The Becke 88 exchange potential $v$ was evaluated on a fixed spherical density $\rho=Ne^{-\alpha r}$, all in one spin channel. Its local part is $v_{\rm loc}=-(6\rho/\pi)^{1/3}$ in atomic units. The values of $N$ and $\alpha$ have been withheld.

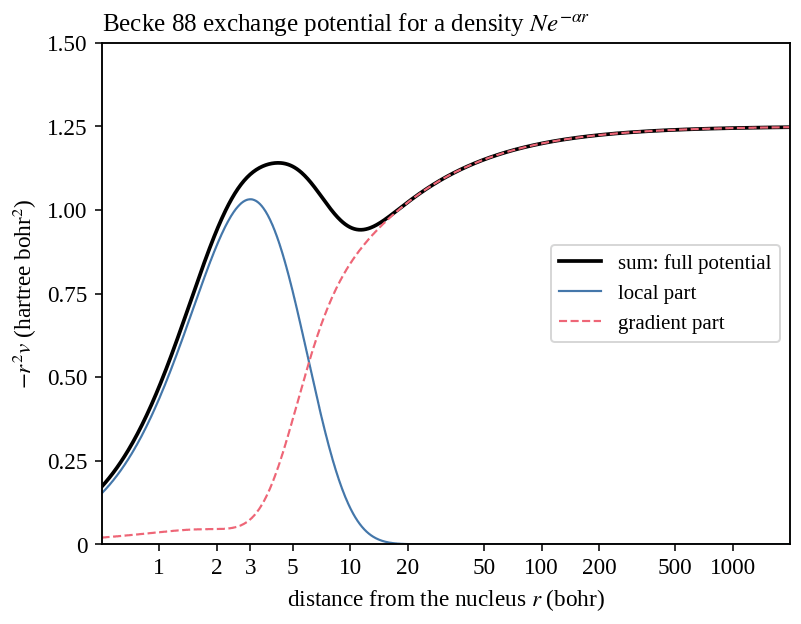

**Exercise.** Determine $\alpha$ and $N$ from the blue curve. How many electrons does the density hold, and which atom is it? Then test your $\alpha$ on a part of the figure where the blue curve has vanished.

**Solution.** The blue curve is

$$-r^2v_{\rm loc}=\left(\frac{6N}{\pi}\right)^{1/3}r^2e^{-\alpha r/3}.$$

Its maximum lies where $2/r=\alpha/3$, so $r_{\max}=6/\alpha$. The peak is at about 3.0 bohr, giving $\alpha\approx2.0$ bohr$^{-1}$.

The peak height, about 1.03, fixes $N$:

$$\left(\frac{6N}{\pi}\right)^{1/3}\approx\frac{1.03\,e^2}{3.0^2}\approx0.846,\qquad N\approx0.32\ \text{bohr}^{-3}.$$

Integrating the density over space gives $8\pi N/\alpha^3\approx1.0$ electron. A one-electron ground state has $\alpha=2Z$, hence $Z=1$: hydrogen.

For the test, follow the dashed curve to the far right. For an exponential density, the gradient part tends to $-5/(2\alpha r^2)$, because Becke's formula contains the logarithm of $\rho$, which is linear in $r$. The plateau height $h$ therefore gives $\alpha=5/(2h)$, without needing $N$. Your reading of $h$ should return the $\alpha$ found from the peak.